# Fluorocarbon film, selectivity and stability in a contact etch

A self-aligned contact etch in a C4F8 plasma removes SiO2 and lands on Si3N4. Both surfaces receive fluorocarbon film. This guide follows the film on each surface with one variable, its thickness $d$, and solves for the selectivity. At each **Pause**, write down your prediction before reading on.

## 1. The model

Four processes are assumed:

- The plasma deposits film at the rate $D$ (thickness per time).
- The plasma removes film at the rate $kd$.
- The substrate etches through the film at $R=R_0e^{-d/\lambda}$, where $R_0$ is the rate of the bare surface.
- Each unit thickness of etched substrate consumes a film thickness $b$, a pure number.

For $d>0$ the balance is

$$\frac{dd}{dt}=D-kd-bR_0e^{-d/\lambda}.$$

A thickness cannot be negative. At $d=0$ the film therefore grows at $D-bR_0$ if this is positive, and stays at zero otherwise. In the second case film is consumed as fast as it arrives, and the substrate etches at $R_0$.

The two surfaces share $D$, $k$, $\lambda$ and, to isolate the effect of $b$, also $R_0$. They differ in $b$. The model gives the oxide the larger $b$, on the premise that oxygen released from etched SiO2 carries away film carbon.

It helps to measure thickness in units of $h=\lambda\ln 2$, the film thickness that halves the etch rate. Then $R=R_0\,2^{-d/h}$. All parameters below are assumed values of a model system.

| Parameter | Assumed value |
|---|---|
| $h$ | 1 nm |
| $k$ | 0.5 s⁻¹ |
| $D$ | 2 nm/s |
| $R_0$, both surfaces | 8 nm/s |
| $b_\text{ox}$ | 0.5 |
| $b_\text{N}=2^{7/4}kh/R_0$ | 0.210 |

The attenuation length is $\lambda=h/\ln2=$ 1.44 nm. With $y=d/h$ and $g=bR_0/(kh)$, the balance becomes

$$\frac1k\frac{dy}{dt}=4-y-g\,2^{-y},\qquad g_\text{ox}=8,\qquad g_\text{N}=2^{7/4}.$$

## 2. The oxide film

**Pause.** At how many thicknesses can the oxide film be steady? Try whole numbers for $y$.

| $y$ | $4-y$ | $8\cdot2^{-y}$ | Difference |
|---|---|---|---|
| 0 | 4 | 8 | −4 |
| 1 | 3 | 4 | −1 |
| 2 | 2 | 2 | 0 |
| 3 | 1 | 1 | 0 |
| 4 | 0 | 1/2 | −1/2 |

There are two steady films, $d=2h$ and $d=3h$. There are no others: the second derivative of the difference is $-8(\ln2)^2\,2^{-y}<0$, and a strictly concave function has at most two zeros.

**Pause.** Which of the two survives a small disturbance?

Concavity makes the difference positive between the zeros and negative outside them. A film slightly thicker than $2h$ therefore grows away from $2h$, and a slightly thinner one shrinks. Near $3h$ both disturbances return. The film at $3h$ is stable and the one at $2h$ is unstable.

To find the rates, let $\delta$ be a small deviation from a steady film. Expanding the balance to first order gives

$$\frac{d\delta}{dt}=-\left(k-\frac{bR}{\lambda}\right)\delta .$$

Stability requires $k>bR/\lambda$. In the model:

- At $3h$, the coefficient of $\delta$ is $-k(1-\ln2)=$ −0.153 s⁻¹, so the deviation decays.
- At $2h$, it is $k(2\ln2-1)=$ 0.193 s⁻¹, so the deviation grows.

**Pause.** What happens to oxide that starts bare?

The first row of the table answers: at $y=0$ consumption exceeds deposition, so no film forms. The oxide thus has two stable conditions. Starting above $2h$ it ends with a film of $3h$; starting below $2h$ it ends bare. The unstable film is the boundary between them.

## 3. The nitride film

On bare nitride the growth rate is $D-b_\text{N}R_0=$ 0.318 nm/s, which is positive. A film forms even from a bare start.

**Pause.** Test $y=15/4$ in the nitride balance.

The first part is $4-15/4=1/4$. The second is $2^{7/4}\cdot2^{-15/4}=2^{-2}=1/4$. They agree. The net growth is concave and positive at $y=0$, so it has one zero at positive $y$, and it passes there from positive to negative. The nitride film settles at

$$d_\text{N}=\tfrac{15}{4}h=\text{3.75 nm}$$

from every starting thickness.

## 4. Two selectivities from one set of parameters

The selectivity is the ratio of oxide to nitride etch rate:

$$S=\frac{R_\text{ox}}{R_\text{N}}=\frac{R_{0,\text{ox}}}{R_{0,\text{N}}}\,e^{(d_\text{N}-d_\text{ox})/\lambda}.$$

Here the prefactor is 1, and the exponential is $2^{(d_\text{N}-d_\text{ox})/h}$.

**Pause.** Evaluate it for filmed oxide and for bare oxide.

| Oxide condition | $d_\text{ox}$ | $R_\text{ox}$ (nm/s) | $R_\text{N}$ (nm/s) | $S$ |
|---|---|---|---|---|
| Stable film | $3h$ | 1.00 | 0.595 | $2^{3/4}=$ 1.68 |
| Bare | $0$ | 8 | 0.595 | $2^{15/4}=$ 13.5 |

The two rows have the same $b_\text{ox}$. The high selectivity comes from the absence of a steady film on the oxide.

## 5. The general steady film

Now keep all parameters free. Define $w=bR/(k\lambda)$ at a steady film. The balance $D-kd=bR$ gives

$$d=\frac Dk-\lambda w .$$

Insert this into $R=R_0e^{-d/\lambda}$ and collect $w$:

$$we^{-w}=A,\qquad A=\frac{bR_0}{k\lambda}\,e^{-D/(k\lambda)} .$$

The Lambert function $W$ is defined by $We^{W}=z$. Here $-w$ satisfies this equation with $z=-A$, so

$$d=\frac Dk+\lambda W(-A).$$

For $0<A<1/e$ there are two real branches. The principal branch $W_0$ lies between $-1$ and $0$, so $w<1$. The other branch, $W_{-1}$, lies below $-1$, so $w>1$. The stability condition $k>bR/\lambda$ is the same as $w<1$. The principal branch is therefore the stable one, provided its $d$ is positive. If $D>k\lambda$, then $d>D/k-\lambda>0$ along the whole branch.

**Pause.** Recover the two oxide films from this formula.

For the oxide, $A=8\ln2/16=\tfrac12\ln2$. The two solutions of $we^{-w}=\tfrac12\ln2$ are $w=\ln2$ and $w=2\ln2$. Since $\lambda\ln2=h$, they give $d=4h-h=3h$ on the principal branch and $d=4h-2h=2h$ on the other. For the nitride the principal branch has $w=\tfrac14\ln2$ and $d=4h-\tfrac14h$. The small model and the general formula agree.

## 6. What a larger $b$ does

Differentiate the steady balance with respect to $b$ at fixed $D$, $k$, $\lambda$ and $R_0$:

$$\frac{\partial d}{\partial b}=-\frac{R}{k-bR/\lambda}.$$

On the stable branch this is negative. A larger $b$ thins the film and raises the etch rate.

**Pause.** Can this thinning alone make $S$ as large as we like while both surfaces keep stable films?

It cannot. With shared $D$, $k$ and $\lambda$,

$$\frac{d_\text{N}-d_\text{ox}}{\lambda}=w_\text{ox}-w_\text{N}<1,$$

because $w_\text{ox}<1$ and $w_\text{N}>0$. The film factor in the selectivity stays below $e$.

A larger gain requires the oxide to lose its film. The function $we^{-w}$ has its maximum $1/e$ at $w=1$, so a steady film requires $A\le1/e$, or

$$b\le b_c=\frac{k\lambda}{R_0}\,e^{D/(k\lambda)-1}.$$

Above $b_c$ the net growth is negative at every positive thickness, with a maximum below zero. Any initial film then disappears in a finite time, and the selectivity becomes

$$S=\frac{R_{0,\text{ox}}}{R_{0,\text{N}}}\,e^{d_\text{N}/\lambda}.$$

In the model $b_c=$ 0.531, which is 1.06 times the assumed $b_\text{ox}$. As $b_\text{ox}$ approaches $b_c$ from below along the filmed branch, $S$ rises towards $e\,2^{-1/4}=$ 2.29. Past $b_c$ the film collapses and $S$ becomes 13.5.

**Pause.** What does a further increase of $b_\text{ox}$ do after the collapse?

It leaves $S$ unchanged. The oxide already etches at $R_0$, and the nitride film does not depend on $b_\text{ox}$.

The role of $b$ can now be stated in three ranges, for $D>k\lambda$:

| Range of $b$ | Final condition of the surface |
|---|---|
| $b<D/R_0$ | Stable film from every start |
| $D/R_0<b<b_c$ | Stable film or bare surface, depending on the start |
| $b>b_c$ | Bare surface from every start |

In the model $D/R_0=$ 0.250. The nitride lies in the first range and the oxide in the second.

The oxide line cuts the curve twice, while the nitride line cuts it only once. The curve gives the $b$ for which a film of thickness $d$ is steady, at fixed $D=$ 2 nm/s, $k=$ 0.5 s⁻¹, $R_0=$ 8 nm/s and $h=$ 1 nm. Its maximum is $b_c$, at $d=D/k-\lambda=$ 2.56 nm; steady films to the right of it are stable and those to the left are unstable.

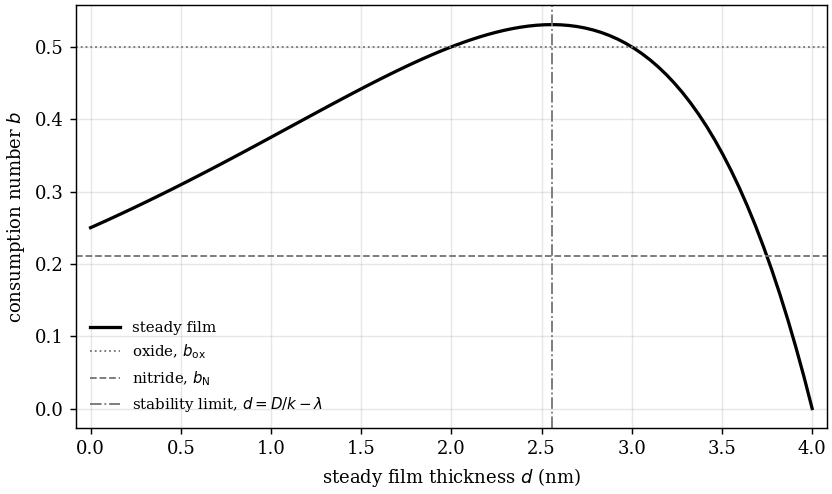

## 7. Landing on the nitride

Suppose bare oxide clears at $t=0$ and exposes bare nitride.

**Pause.** Does the steady selectivity apply at once?

It does not, because the nitride starts at $d=0$ and etches at $R_0$. Dividing the etch rate by the film growth rate gives the nitride lost while the film grows to $3h$:

$$L=\int_0^{3h}\frac{R_0e^{-d/\lambda}}{D-kd-b_\text{N}R_0e^{-d/\lambda}}\,dd=\frac{R_0}{k}\int_0^3\frac{2^{-y}\,dy}{4-y-2^{7/4}\,2^{-y}} .$$

The result is $L=$ 19.3 nm. The time taken is

$$t=\frac1k\int_0^3\frac{dy}{4-y-2^{7/4}\,2^{-y}}=\text{5.82 s}.$$

Bare oxide would lose $R_0t$ in this time, so the selectivity averaged over the landing is $R_0t/L=$ 2.41. This is below the steady value of 13.5: the nitride gains its protection as its film grows.